# How tightly do G and H hold gas A?

On two model surfaces, gas B₂ splits into two B atoms, which react with adsorbed A to form a product. The constants $k_1$ and $k_2$ set how fast B₂ and A adsorb. G and H differ only in $K_2$, the equilibrium constant for adsorption of A: the larger it is, the more tightly A is held. The steady states were calculated from average coverages, with the gas pressures held fixed.

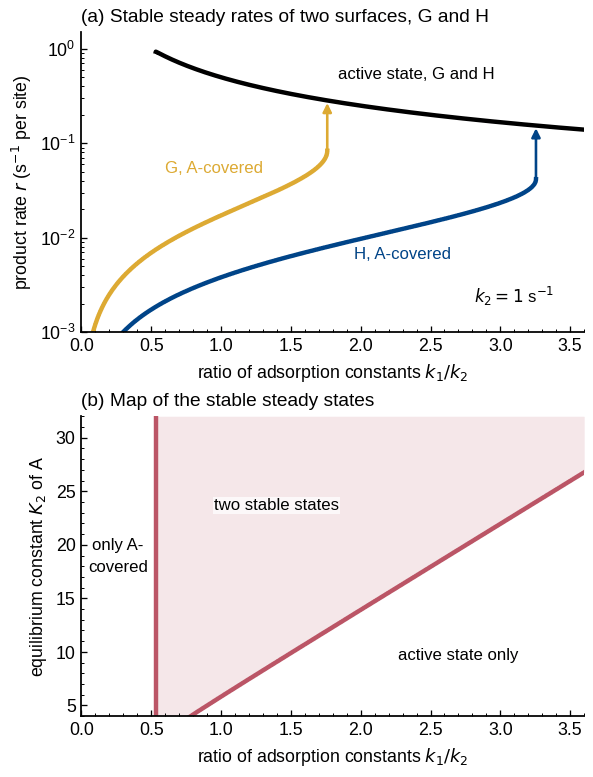

## Exercise

**1.** Each surface starts A-covered, and $k_1/k_2$ is slowly raised until the rate jumps along the arrow. Find $K_2$ for G and for H.

**2.** Check both results using only the *heights* at which the lower curves end in panel (a). On an A-covered surface B takes up almost no sites, so if a fraction $\theta$ of the sites is empty, a fraction $1-\theta$ holds A. The product rate $r$ per site then equals both the net uptake of A and the uptake of B atoms:

$$r = k_2\left(\theta - \frac{1-\theta}{K_2}\right), \qquad r = 2k_1\theta^2 .$$

First work out how the rate at the end of a lower curve depends on $K_2$.

**3.** Both surfaces are now in the active state, and $k_1/k_2$ is slowly lowered until they fall back. Could this second jump also be used to measure $K_2$?

## Solution

**1.** A jump upwards means that the A-covered state has ceased to exist. In panel (b) this happens on the sloping border, where "two stable states" gives way to "active state only". The panels share the same horizontal scale, so a ruler laid vertically along each arrow leads down to the right point on that border.

The yellow arrow stands at about 1.75, where the border has a height of about 12. The blue arrow stands at about 3.25, which leads to about 24. So $K_2 \approx 12$ for G and $K_2 \approx 24$ for H: H holds A with twice the equilibrium constant.

**2.** Each lower curve becomes vertical at its end. There $k_1/k_2$ has reached the largest value that the A-covered state allows, so we look for a maximum.

Write $u = K_2 r/k_2$. The first equation gives

$$\theta = \frac{1+u}{1+K_2}.$$

Putting this into the second gives

$$\frac{k_1}{k_2} = \frac{r}{2k_2\theta^2} = \frac{(1+K_2)^2}{2K_2}\cdot\frac{u}{(1+u)^2}.$$

Only the last factor changes along a curve. Its derivative is $(1-u)/(1+u)^3$, so the maximum lies at $u=1$, and there

$$r_{\text{end}} = \frac{k_2}{K_2}.$$

With $k_2 = 1\ \text{s}^{-1}$, the hidden constant is simply the reciprocal of the height. The thick yellow line gives way to its thin arrow about a tenth of a decade below $10^{-1}$, at $10^{-1.1} \approx 0.08\ \text{s}^{-1}$, so $K_2 \approx 1/0.08 \approx 12$ to 13. The blue line ends about four tenths of a decade below $10^{-1}$, at $0.04\ \text{s}^{-1}$, so $K_2 \approx 25$. Both agree with part 1 within the reading error.

The same result shows what the two surfaces have in common when they jump. Without any reaction, $r=0$ and the empty fraction is $1/(1+K_2)$. At the jump, $u=1$ and it is $2/(1+K_2)$. However tightly A is held, the A-covered state gives way when the reaction has doubled the share of empty sites.

**3.** No. The fall back happens at the left-hand border of the shaded region, and that border is upright: every $K_2$ on the map gives the same ratio. Panel (a) agrees, since one black curve serves both surfaces and its left end lies directly above this border.

The reason is that $K_2$ acts through the desorption of A. On the active surface, A reacts with B so quickly that very little of it is present, and hardly any desorbs. The rate there depends on how fast A arrives, while its tendency to leave has almost no effect. To measure $K_2$, one must watch the surface that A covers.